# Temperature coefficient of the shunt-limited trigger current: margin comments

**Conventions.** A p-type substrate is the base of a lateral npn transistor. Its n⁺ emitter and its substrate tap are grounded. $R$ is the resistance from the base node to the tap, and $V$ is the base-emitter voltage. An outside source injects a hole current $I_x$ into the base node. $T$ is the absolute temperature, uniform over the structure, $q$ the positive elementary charge, $k$ the Boltzmann constant and $V_t=kT/q$. The trigger current $I_T$ is the largest $I_x$ for which a steady state exists.

The n-well, which collects the npn's electrons, is floating, so the npn collector current $I_C$ is the base current of the parasitic pnp. The pnp returns $\beta_p I_C$ to the substrate as holes. Both current gains are independent of current and temperature, and junction leakage is left out. There is then no well shunt, and the substrate alone limits triggering.

## Comment 1. Which voltage is the turn-on voltage?

**Problem.** The relation $I_T=V_{on}/R$ needs a definition of $V_{on}$, since an exponential junction law has no threshold. With $I_C=I_S e^{V/V_t}$, find the trigger current and read off $V_{on}$.

**Solution.** Holes arrive at the base node as $I_x$ and as $\beta_pI_C$. They leave through the shunt as $V/R$ and through the npn base as $I_C/\beta_n$. With the net return factor $a=\beta_p-1/\beta_n$, the steady state obeys

$$I_x=\frac{V}{R}-aI_S e^{V/V_t}.$$

Take $a>0$, which means $\beta_n\beta_p>1$. The right side is concave in $V$, so its stationary point is its maximum. Setting the derivative to zero gives

$$\frac1R=\frac{aI_S}{V_t}e^{V_f/V_t},\qquad V_f=V_t\ln\frac{V_t}{aRI_S}.$$

At this point the returned current is $aI_C=V_t/R$. Hence

$$I_T=\frac{V_f-V_t}{R}=\frac{V_{on}}{R},\qquad V_{on}=V_t\left(\ln\frac{V_t}{aRI_S}-1\right).$$

The turn-on voltage in the formula is therefore the junction voltage at the trigger point less one thermal voltage. The shunt carries $V_f/R$, of which the pnp and the npn base together account for a net $V_t/R$. The outside source supplies the rest. A positive trigger current requires $V_{on}>0$, which is assumed from here on.

## Comment 2. Why does the maximum mean triggering?

**Problem.** Give the base node a constant capacitance $C>0$. Show that a steady state below the maximum can be held, and that none survives above it.

**Solution.** The charge balance is

$$C\frac{dV}{dt}=I_x-g(V),\qquad g(V)=\frac VR-aI_Se^{V/V_t}.$$

A small deviation $\delta V$ from a steady state obeys $C\,d(\delta V)/dt=-g'(V)\,\delta V$. For $V<V_f$ the slope $g'$ is positive and the deviation decays. For $V>V_f$ it is negative and the deviation grows. The stable and the unstable state meet at $V_f$.

If $I_x>I_T$, then $I_x-g(V)\ge I_x-I_T>0$ at every $V$. The voltage rises without a steady state for as long as the balance holds. This is the onset of regeneration.

The full junction law has $e^{V/V_t}-1$ in place of the exponential. That adds the constant $aI_S$ to $g$, so $V_f$ stays in place and $I_T$ grows by $aI_S$. With $aRI_S=V_te^{-V_f/V_t}$ the relative change is

$$\frac{aI_S}{V_{on}/R}=\frac{V_t}{V_{on}}\,e^{-V_f/V_t}.$$

Comment 8 evaluates this term.

## Comment 3. Why does the resistance inherit the mobility exponent?

**Problem.** The hole mobility follows $\mu_p\propto T^{-m}$, and all acceptors are ionised, so that $p=N_A$. Show that $R\propto T^m$ for a substrate of any fixed shape, and find the correction from thermal expansion.

**Solution.** Let the contacts be equipotentials and the remaining surface insulating. With uniform conductivity $\sigma$, the equation $\nabla\cdot(\sigma\nabla\phi)=0$ reduces to $\nabla^2\phi=0$. The potential pattern then depends on shape alone. The current is $\sigma$ times a geometric integral of $\nabla\phi$, so

$$R=\rho G,\qquad \rho=\frac{1}{qN_A\mu_p},$$

where $G$ is a geometric factor with the dimension of an inverse length. For a bar of length $L$, width $w$ and depth $d$ it is $G=L/(wd)$. At fixed dimensions $G$ and $N_A$ are constant, and $R\propto T^m$.

Now let every length grow by the factor $1+\epsilon$. The acceptor density falls by $(1+\epsilon)^3$, which raises $\rho$ by that factor. $G$ falls by $1+\epsilon$. Together they multiply $R$ by $(1+\epsilon)^2$. With the linear expansion coefficient $\alpha_L=d\epsilon/dT$ at $\epsilon=0$,

$$\frac1R\frac{dR}{dT}=\frac mT+2\alpha_L.$$

For silicon the compiled value is $\alpha_L=$ 2.6 ppm/K at 293 K (Kaye and Laby Online). With an assumed exponent $m=$ 2.2 and $T=$ 300 K, the ratio of the second term to the first is 7.09 × 10⁻⁴. Lengths are held fixed from here on.

## Comment 4. What temperature law does the saturation current follow?

**Problem.** Derive $I_S(T)$ for low injection in the base. The electron mobility there follows $\mu_n\propto T^{-m_n}$, and the band gap is linear, $E_g=E_0-bT$.

**Solution.** For parabolic bands with fixed masses and Boltzmann occupation, each effective density of states contains

$$\int_0^\infty \sqrt{\varepsilon}\,e^{-\varepsilon/kT}d\varepsilon=\frac{\sqrt\pi}{2}(kT)^{3/2}.$$

The product of the two densities gives $n_i^2\propto T^3e^{-E_g/kT}$.

At the emitter edge of the base the electron density is $n_0=(n_i^2/N_A)e^{V/V_t}$. Low injection means $n_0\ll N_A$. Let the electrons diffuse across a base of width $W$ and area $A$ without recombination, with their density zero at the collector edge. The profile is linear, and

$$I_C=\frac{qAD_n n_0}{W},\qquad I_S=\frac{qAD_nn_i^2}{N_AW}.$$

The Einstein relation $D_n=\mu_nV_t$ gives $D_n\propto T^{1-m_n}$. Therefore

$$I_S\propto T^{\gamma}e^{-E_g/kT}\propto T^\gamma e^{-E_0/kT},\qquad \gamma=4-m_n.$$

The last step uses $e^{-E_g/kT}=e^{b/k}e^{-E_0/kT}$, whose first factor is constant. The energy that governs the slope is thus the intercept $E_0=E_g+bT$ and not the gap at the working temperature.

## Comment 5. Which slope belongs in the coefficient?

**Problem.** Find $dV_{on}/dT$. Compare it with the slope of the junction voltage at constant collector current.

**Solution.** Insert the power laws into the result of Comment 1. The argument of the logarithm varies as $T^{1-m-\gamma}e^{E_0/kT}$, so with a constant $K$

$$V_{on}=\frac{E_0}{q}+\frac{kT}{q}\left(K-s\ln T\right),\qquad s=\gamma+m-1=3+m-m_n,$$

where $T$ in the logarithm is its value in kelvin. Differentiate, and eliminate $K$ with the same equation:

$$\frac{dV_{on}}{dT}=-\frac{E_0/q-V_{on}+sV_t}{T}.$$

At constant collector current $V=V_t\ln(I_C/I_S)$. Its slope, taken at $V=V_f$, is

$$\left(\frac{\partial V}{\partial T}\right)_{I_C}=-\frac{E_0/q-V_f+\gamma V_t}{T}.$$

Since $V_{on}=V_f-V_t$, subtraction yields

$$\frac{dV_{on}}{dT}=\left(\frac{\partial V}{\partial T}\right)_{I_C}-\frac{mk}{q}.$$

The extra term has two sources. The collector current at the trigger point is $V_t/(aR)\propto T^{1-m}$, which contributes $(1-m)k/q$. The subtracted thermal voltage contributes $-k/q$. A slope taken at constant current therefore leaves out part of the effect of the shunt.

## Comment 6. The coefficient and its signs

**Problem.** Derive the relative temperature coefficient of $I_T$, and state when each term lowers the trigger current on heating.

**Solution.** Write $R=R_1(T/T_1)^m$, where $R_1$ is the resistance at the reference temperature $T_1$. For positive $V_{on}$,

$$\ln\frac{I_T}{I_T(T_1)}=\ln\frac{V_{on}(T)}{V_{on}(T_1)}-m\ln\frac{T}{T_1}.$$

The derivative is

$$\boxed{\frac1{I_T}\frac{dI_T}{dT}=\frac1{V_{on}}\frac{dV_{on}}{dT}-\frac mT}$$

The second term is negative for $m>0$. The first is negative when $dV_{on}/dT<0$, which by Comment 5 means

$$V_{on}<\frac{E_0}{q}+sV_t.$$

Under these two conditions a falling turn-on voltage and a rising shunt resistance both lower the trigger current as the temperature rises.

The resistance also enters $V_{on}$ through the logarithm. The boxed formula counts this once, inside the total derivative $dV_{on}/dT$. The term $-m/T$ is the direct effect of the divisor $R$.

## Comment 7. From a local slope to a finite temperature step

**Problem.** The coefficient is a derivative at one temperature. Find the ratio of the trigger currents at $T_2$ and $T_1$.

**Solution.** Fix the constant $K$ of Comment 5 by the value $V_1=V_{on}(T_1)$. Then

$$V_{on}(T_2)=\frac{E_0}{q}-\frac{T_2}{T_1}\left(\frac{E_0}{q}-V_1\right)-s\,\frac{kT_2}{q}\ln\frac{T_2}{T_1}.$$

At $T_2=T_1$ this returns $V_1$, and its derivative there is the slope of Comment 5. The ratio follows from $I_T=V_{on}/R$:

$$\frac{I_T(T_2)}{I_T(T_1)}=\frac{V_{on}(T_2)}{V_1}\left(\frac{T_1}{T_2}\right)^m.$$

This equals the exponential of the integral of the boxed coefficient from $T_1$ to $T_2$, provided $V_{on}$ stays positive between them. A straight line through the starting point would instead give $1+c\,(T_2-T_1)$, with $c$ the coefficient at $T_1$.

## Comment 8. Substrate-limited triggering at 10 Ω cm

**Problem.** A p-type silicon substrate has $\rho=$ 10 Ω cm at $T_1=$ 300 K. Find the trigger current and its temperature coefficient there, and the trigger current at $T_2=$ 400 K.

**Data.** The compiled gap of silicon is 1.12 eV at 300 K (Wing 2021). The other inputs are assumed parameters of a model:

| Assumed quantity | Value |
|---|---|
| gap slope $b$ | 0.25 meV/K |
| hole mobility exponent $m$ | 2.2 |
| electron mobility exponent $m_n$ | 2.4 |
| hole mobility at $T_1$ | 450 cm²/(V s) |
| electron mobility at $T_1$ | 1400 cm²/(V s) |
| intrinsic density $n_i$ at $T_1$ | 10¹⁰ cm⁻³ |
| shunt bar $L$, $w$, $d$ | 50, 100, 50 µm |
| npn base area $A$ | 1000 µm² |
| npn base width $W$ | 10 µm |
| net return factor $a$ | 10 |

**Solution.** First find the shunt and the saturation current. The bar gives $R=\rho L/(wd)=$ 1000 Ω. The acceptor density is $N_A=1/(q\mu_p\rho)=$ 1.39 × 10¹⁵ cm⁻³. Comment 4 then gives $I_S=$ 4.18 × 10⁻¹⁵ A.

Next find the trigger point. With $V_t=$ 25.9 mV, Comment 1 gives $V_f=$ 0.523 V and $V_{on}=$ 0.497 V. The trigger current is

$I_T=V_{on}/R=$ 0.497 mA.

For the slope, the intercept is $E_0=E_g+bT_1=$ 1.20 eV, and $s=3+m-m_n=$ 2.80. Comment 5 gives $dV_{on}/dT=$ −2.57 mV/K. The two parts of the coefficient are:

| Term | Value in K⁻¹ |
|---|---|
| $(1/V_{on})\,dV_{on}/dT$ | −0.00516 |
| $-m/T$ | −0.00733 |
| $(1/I_T)\,dI_T/dT$ | −0.0125 |

Both terms are negative, and the direct resistance term is the larger in magnitude. Near $T_1$ the trigger current changes by −1.25 percent per kelvin.

A shortcut would take $V_f$ for $V_{on}$ and its slope at constant current, −2.38 mV/K. It would give −0.0119 K⁻¹, which understates the fall.

For the hotter substrate, Comment 7 gives $V_{on}(T_2)=$ 0.237 V. The current ratio is 0.253, so $I_T(T_2)=$ 0.126 mA. The straight line from $T_1$ would give the ratio −0.249. Its negative sign shows that the coefficient at $T_1$ cannot be carried linearly over this step.

The plot below shows both ratios against $T_2$, with $T_1=$ 300 K and the substrate data above held fixed. The two curves share their slope at $T_1$, but the finite-step result flattens on heating and stays positive, while the straight line reaches zero at 380 K.

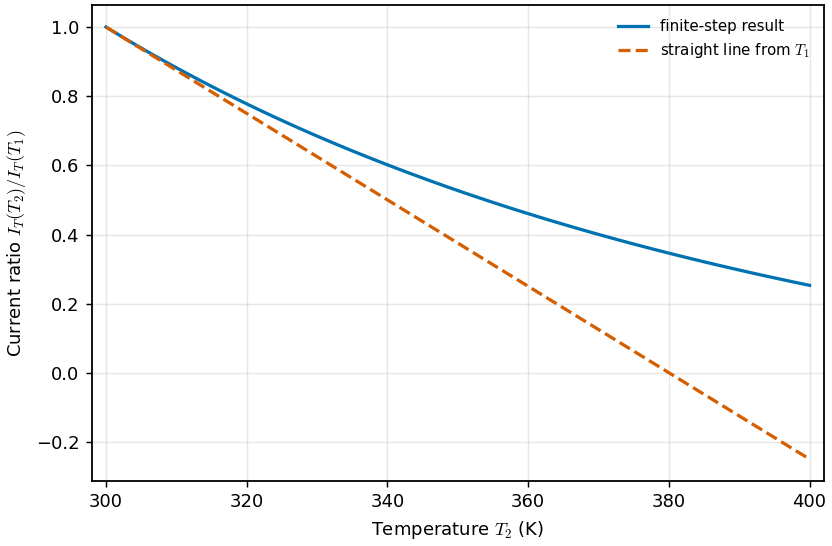

**Check of the premises.** Low injection needs a small $n_0/N_A$ at the trigger point, where $I_C=V_t/(aR)$. The ratio is 0.0321 at $T_1$ and 0.0340 at $T_2$. Setting $p=N_A$ needs a small $n_i/N_A$, which is 0.00359 at $T_2$ by the law of Comment 4. The relative correction from the $-1$ in the junction law is 5.49 × 10⁻⁵ at $T_2$. The coefficient and both currents belong to this model with its assumed parameters. The coefficient depends on the bar's dimensions through $V_{on}$, where $R$ stands inside the logarithm.